Question: Two μ* values, two cutoffs. Which sample is more repulsive?

I have two model samples, A and B, of dilute Nb-doped SrTiO₃. All numbers here are assumed. Both have E_F = 30 meV, below the LO phonon energy ħω_LO = 100 meV. The Coulomb pseudopotential is quoted as μ* = 0.20 for A at cutoff ħω_c = 5 meV, and as μ* = 0.25 for B at cutoff ħω_LO. Both have the same attraction λ = 0.45, acting between states within ħω_c of the Fermi level. Which has the larger bare repulsion μ, and what is Tc(A)/Tc(B)?

Answer:

WRONG ATTEMPT

(1) At equal ħω_c and λ, Tc ∝ exp[−1/(λ − μ*)].
(2) The quoted values are 0.20 for A and 0.25 for B, so A has the smaller repulsion.
(3) Inserting both into (1) gives Tc(A)/Tc(B) = 2.72.

THE SYMPTOM

Take B alone. Its one bare μ gives μ* = 0.25 at cutoff ħω_LO but μ* = 0.173 at ħω_c (derived below). By the reasoning of line (2), B would be less repulsive than itself.

THE FAULTY LINE

Line (2) is at fault. μ* depends on the cutoff as well as on μ, so the two quoted numbers do not rank the repulsions. Line (3) inherits the mismatch.

MENDED DERIVATION

Let ξ be the energy from the Fermi level, and μ > 0 the instantaneous repulsion times the density of states per spin. Take both as constant for |ξ| < E_F and drop states outside. Pairs have zero total momentum, and kT ≪ ħω_c.

An intermediate pair costs 2|ξ|. Summing over both signs of ξ in the window ħω_c < |ξ| < E_F gives

L = ∫ dξ / (2|ξ|) = ln(E_F/ħω_c).

Repeated scattering through this window obeys μ* = μ − μLμ*, hence

μ* = μ/(1 + μL), or 1/μ* = 1/μ + L.

Since 1/μ > 0, μ* < 1/L.

This needs ħω_c < E_F. For a cutoff at ħω_LO > E_F the window is empty, so L = 0 and μ* = μ. The negative ln(E_F/ħω_LO) must not be inserted.

μ* is plotted against the cutoff energy for both samples, with E_F held at 30 meV and each curve passing through its sample's quoted value. At every common cutoff shown A lies above B, although its quoted value is the lower of the two. Both curves rise with the cutoff up to E_F and are flat beyond it, where μ* = μ.

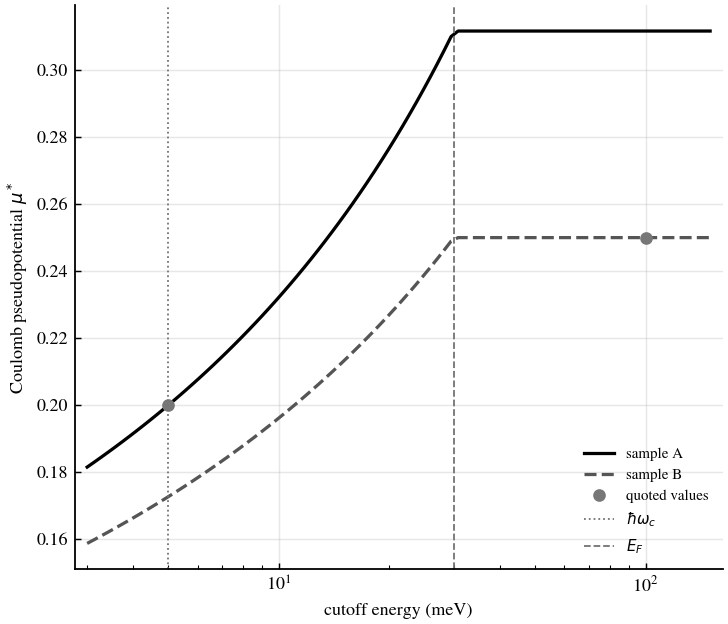

The attraction does not act in the eliminated window, so the net attraction inside |ξ| < ħω_c is λ − μ*. For λ > μ* the linearised gap equation reads

1 = (λ − μ*) ∫₀^ħω_c dξ tanh(ξ/2kTc)/ξ.

For kTc ≪ ħω_c the integral is ln(2e^γ ħω_c/πkTc), with γ Euler's constant, so

kTc = (2e^γ/π) ħω_c exp[−1/(λ − μ*)].

Both μ* values must therefore be taken at this same ħω_c.

SIZE OF THE ERROR

With L = ln(E_F/ħω_c) = 1.79:

Sample A: μ = 0.20/(1 − 0.20 L) = 0.312; μ* at ħω_c = 0.20
Sample B: μ = 0.25; μ* at ħω_c = 0.25/(1 + 0.25 L) = 0.173

A is the more repulsive sample, by a factor 1.25 in μ. The correct ratio is

Tc(A)/Tc(B) = exp[1/(λ − 0.173) − 1/(λ − 0.20)] = 0.674.

The wrong attempt overstates this ratio by a factor 4.03 and puts the higher Tc in the wrong sample.